# Does exchange make the deviations alike?

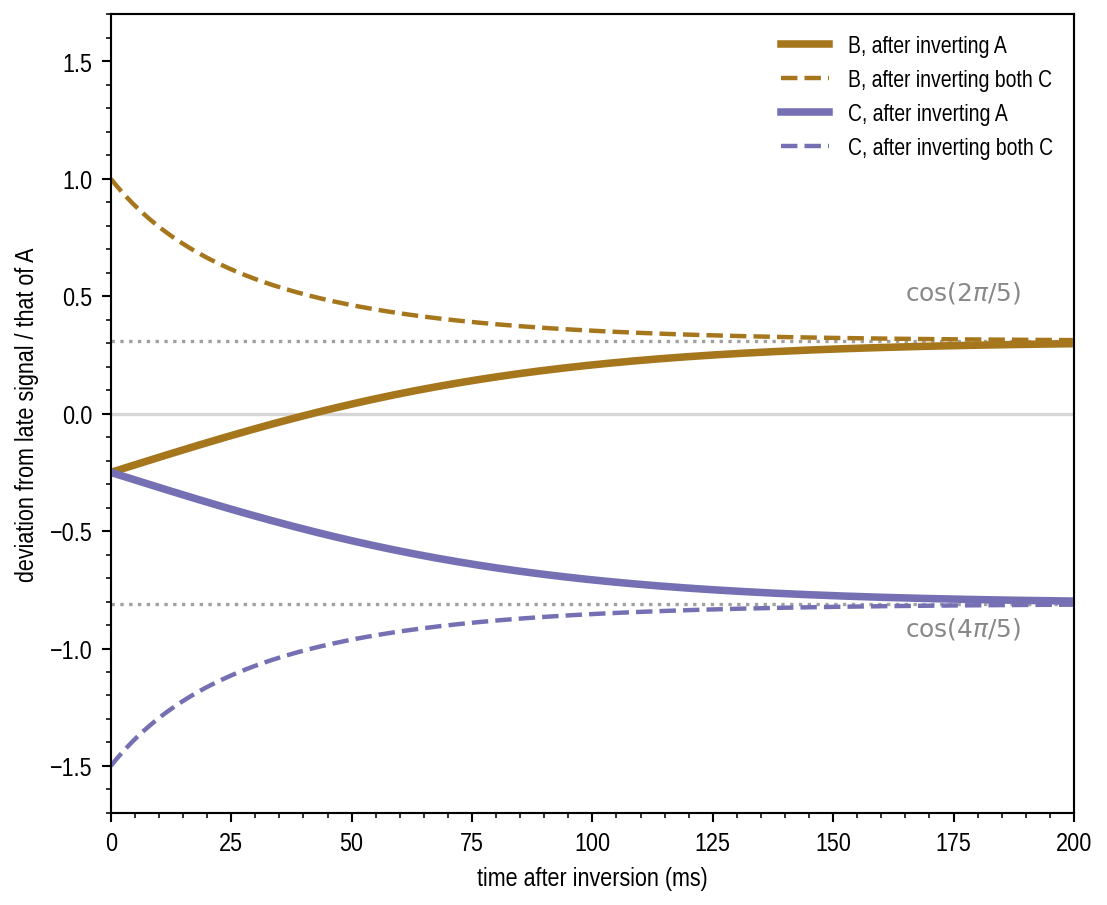

**The claim:** "Exchange levels the carbons of a ring. As the signals approach their common final value, their remaining deviations from it must become alike too."

**Where it fails:** follow the dashed olive curve from its left end. There B and A deviate equally from the late signal, so their ratio is 1. Exchange then drives the ratio away from 1.

The curves are calculated for a model cyclopentadienyl ring whose metal, bound to carbon A, hops to adjacent carbons. The two B carbons are next to A, and the two C carbons lie beyond them. Spin-lattice relaxation is left out, so "late signal" means the level that exchange alone would reach.

The dashed curves follow inversion of both C carbons. Each B has a C neighbour and receives inverted magnetisation directly; A has none. B therefore loses its excess faster than A does. All deviations still shrink to zero, but they do not become equal on the way.

What they do become is visible at the right edge. Each solid curve meets the dashed curve of its own colour, although the two experiments began with different carbons inverted. The dotted lines they approach give the lasting proportions

$$A:B:C = 1:\cos(2\pi/5):\cos(4\pi/5).$$

This is an eigenvector of the exchange matrix made visible: a set of deviations that all shrink by the same factor, so that their ratios stand still. Its B and C entries even have opposite signs. The choice of inverted carbon survives only in the overall size and sign of the pattern, which division by A removes.

The bending part of the curves contains a second, faster pattern, with the two cosines interchanged between B and C. Inverting A starts both patterns in equal amounts, which is why the solid curves begin midway between the dotted lines. If $S$ and $F$ are the fractions of the slow and fast patterns that remain, the deviation of B is proportional to

$$S\cos(2\pi/5)+F\cos(4\pi/5).$$

Now find where the solid olive curve crosses the grey zero line. At that time $t_0$ the two terms cancel, so $S/F=0.809/0.309=2.618$. Since $S/F$ grows as $e^{\Delta t}$, where $\Delta$ is the difference between the two decay rates,

$$\Delta=\frac{\ln 2.618}{t_0}=\frac{0.962}{t_0}.$$

With $t_0$ read from the time axis, this gives about $23\ \mathrm{s^{-1}}$. The ratios thus settle at a rate that belongs to neither pattern alone: it measures how much faster one dies than the other.